Depolarising field and critical thickness of a short-circuited Al0.7Sc0.3N film: what moves when one parameter changes?

QUESTION

I am modelling an Al0.7Sc0.3N film of thickness d = 10 nm between two Mo electrodes that are joined by a wire. The temperature is 300 K, the polarisation is normal to the film, and I set its bulk value at this temperature to 1 C/m². The screening charge in each electrode lies a small distance away from the film surface, so the polarisation is not fully compensated and a depolarising field remains.

I would like to predict how this field, the polarisation and the smallest thickness of a uniformly polarised film respond to five changes, each made alone:

1. The film is thinned to 5 nm.
2. The top electrode is replaced by one with twice the screening length.
3. The film is heated to 600 K.
4. The background permittivity of the film is doubled.
5. The bulk polarisation is halved, with the linear Landau coefficient kept.

My guess is that change 5 halves the critical thickness, because it halves the bound charge. Is that right?

ANSWER

No. Change 5 halves the field but leaves the critical thickness where it was. The depolarising field and the field that drives the instability of the nonpolar state are both linear in a small P, so the size of the bulk polarisation drops out of their competition. The derivation shows this, and it also settles the other four cases.

The model

Let z point from the bottom to the top electrode, with P > 0 along z. P is counted from the nonpolar state, about which the energy is even in P. The premises are a uniform P without domains, no free charge in the film or at its interfaces, linear screening in the electrodes, and no contact potential difference between them. In the film

D = ε0 ε_b E + P,
E = αP + βP³, with α = (T − T0)/(ε0 C) and β > 0 independent of T.

Here ε_b is the background permittivity, which covers every polarisation not contained in P. The effective screening length λ is defined by the potential drop across one electrode, Dλ/ε0.

I take λ = 0.05 nm, ε_b = 5, T0 = 1300 K and C = 20000 K. All four are assumed values, so the results below describe a model film, not measured properties of Al0.7Sc0.3N or Mo.

The field

The wire makes the total potential drop zero:

E d + 2λD/ε0 = 0.

Inserting D and solving for E gives the depolarising field

E_d = −2λP / [ε0 (d + 2ε_b λ)].

The minus sign says that it opposes P.

The critical thickness

The energy per area consists of the Landau energy, the field energy of the background and the energy stored in the two electrodes:

W = d(½αP² + ¼βP⁴) + ½ε0 ε_b E² d + λD²/ε0.

With E = E_d and D = Pd/(d + 2ε_b λ), the last two terms add up to λP²d/[ε0 (d + 2ε_b λ)]. The coefficient of ½P² in W/d is therefore

α + 2λ/[ε0 (d + 2ε_b λ)].

If it is negative, P = 0 is a maximum of W and there are two minima at ±P. If it is zero or positive, P = 0 is the only minimum, because β > 0. For T < T0 the uniformly polarised state thus requires d > d_c, with

d_c = 2λC/(T0 − T) − 2ε_b λ.

Solving the same condition for the temperature gives

Tc(d) = T0 − 2λC/(d + 2ε_b λ),

which becomes T0 − 2λC/d when d ≫ 2ε_b λ.

One number organises all the responses:

s = 2λC / [(T0 − T)(d + 2ε_b λ)].

The coefficient above equals α(1 − s), so the polarisation of the film is

P = P_b √(1 − s), with the bulk value P_b = √(−α/β).

The critical thickness is the thickness at which s = 1.

The starting point

For the unchanged film s = 0.190. If P were held at its bulk value, the field would be −1.08 V/nm. In fact P relaxes to 0.900 C/m², and the field is then −0.968 V/nm. The critical thickness is d_c = 1.50 nm and the transition temperature is Tc = 1110 K. The thick-film formula would give 1100 K.

Below, "held" means P fixed at 1 C/m², and "relaxed" means P at the minimum of W.

Change 1: thinner film

Reasoning. At held P, the voltage dropped in the electrodes must be balanced across half the thickness, so the field grows. It grows by less than a factor of 2, because D = Pd/(d + 2ε_b λ) is smaller in the thinner film. The larger s then lowers P, which takes back part of the increase. The critical thickness does not contain d and stays put, while Tc falls.

Calculation. The held field is multiplied by 1.91 and the relaxed field by 1.69, to −1.64 V/nm. The polarisation drops to 0.798 C/m² and Tc to 936 K.

Does further thinning keep raising the field? Not down to d_c. The relaxed field has the magnitude

|E_d| = |α| P_b s √(1 − s).

Setting its derivative with respect to s to zero gives s = 2/3, so the field peaks at

d = 3λC/(T0 − T) − 2ε_b λ = 2.50 nm,

with the magnitude 2|α|P_b/(3√3) = 2.17 V/nm. In still thinner films the loss of P wins, and the field goes to zero as d approaches d_c from above.

Change 2: one electrode with poorer screening

Reasoning. The two electrodes contribute their voltage drops in series, so 2λ becomes λ₁ + λ₂ in every formula. Doubling one screening length multiplies this sum by 3/2. The critical thickness is proportional to the sum, so it grows by exactly this factor. The held field grows by less, since the sum also stands in the denominator. P and Tc fall.

Calculation. With λ₂ = 0.1 nm (assumed) and still no contact potential difference, d_c rises to 2.25 nm. The held field is multiplied by 1.47. The polarisation relaxes to 0.849 C/m², the relaxed field is −1.34 V/nm, and Tc is 1021 K.

Change 3: a hotter film

Reasoning. The formula for E_d contains no temperature apart from that in P. At held P nothing happens to the field. The relaxed P shrinks on heating, however, and the field shrinks in proportion. It is tempting to conclude that a weaker depolarising field permits a thinner film. The opposite is true: heating reduces |α|, the driving force for polarisation, while the depolarising field per unit of P is unchanged. So d_c grows. Tc(d) belongs to the film and its electrodes, not to the temperature at which the film is held, so it does not move.

Calculation. The polarisation falls to 0.714 C/m² and the field to −0.768 V/nm. The critical thickness rises from 1.50 nm to 2.36 nm, a factor of 1.57.

Change 4: larger background permittivity

Reasoning. The background polarises in the depolarising field and so reduces D, the charge that the electrodes must screen. This lowers the voltage dropped in them and hence the field. In the formula the term 2ε_b λ is added to d, so the field of a film with d ≫ 2ε_b λ hardly notices. The critical thickness is different, because there the same term is subtracted from a length that is itself small. Expect a slight fall in the field, a much larger relative fall in d_c, and a small rise in P and Tc. All this holds at fixed α and β.

Calculation. With ε_b = 10 (assumed) the held field falls by 4.55 percent and the relaxed field by 4.04 percent. The critical thickness falls by 33.3 percent, to 1.00 nm. The polarisation rises to 0.905 C/m² and Tc to 1118 K.

The formula also shows where this trend leads. If ε_b exceeded C/(T0 − T), which is 20.0 here, d_c would be negative, and the model would allow the uniform polar state at every thickness.

Change 5: smaller bulk polarisation

Reasoning. With α kept, P_b = √(−α/β) is halved by making β four times as large. Neither s nor d_c nor Tc contains β. The film keeps the same fraction √(1 − s) of its bulk polarisation, so P and E_d are both halved.

Calculation. For a bulk value of 0.5 C/m² the film has P = 0.450 C/m² and a field of −0.484 V/nm. The critical thickness remains 1.50 nm and Tc remains 1110 K.

Halving the bound charge does halve the depolarising field, but d_c follows from the sign of the coefficient of ½P² in W/d, and this coefficient does not contain P_b.

Both curves fall to zero at the same thickness, d_c = 1.50 nm. They give the magnitude of the relaxed field against d for bulk polarisations of 1 and 0.5 C/m², with T = 300 K, λ = 0.05 nm, ε_b = 5, T0 = 1300 K and C = 20000 K held fixed. Above d_c, the film with the smaller bulk polarisation has half the field of the other at every thickness.

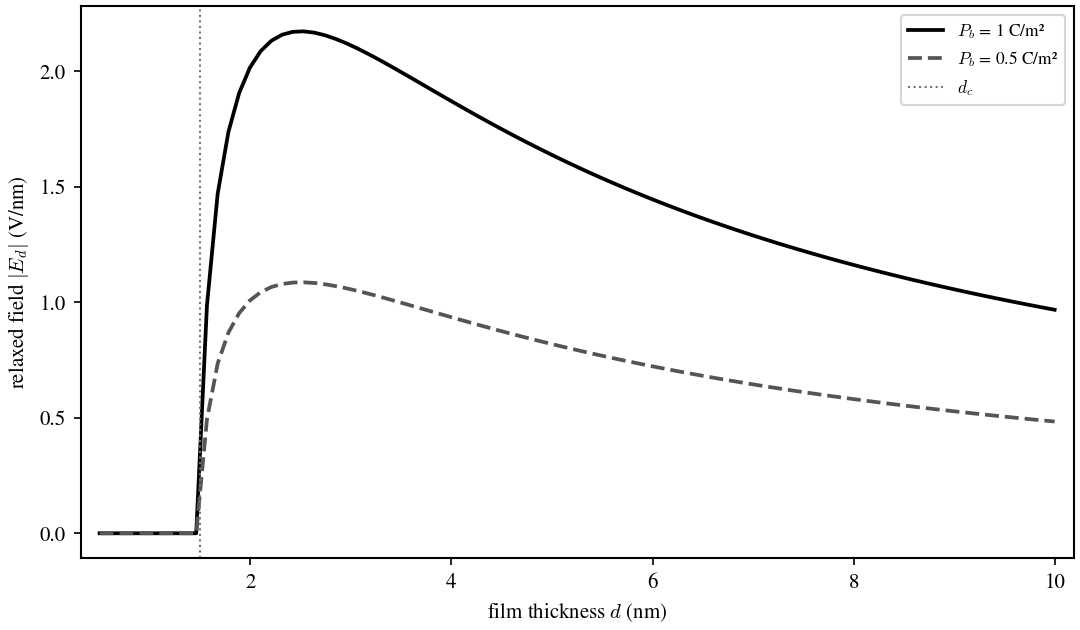

How to judge other changes

Ask two questions. Does the change alter the depolarising field per unit of P, which is set by λ, ε_b and d? Does it alter α, which is set by T, T0 and C? The sign of α plus 2λ/[ε0 (d + 2ε_b λ)] decides whether the uniform state exists. The coefficient β decides only how large P, and with it the field, becomes once that state exists.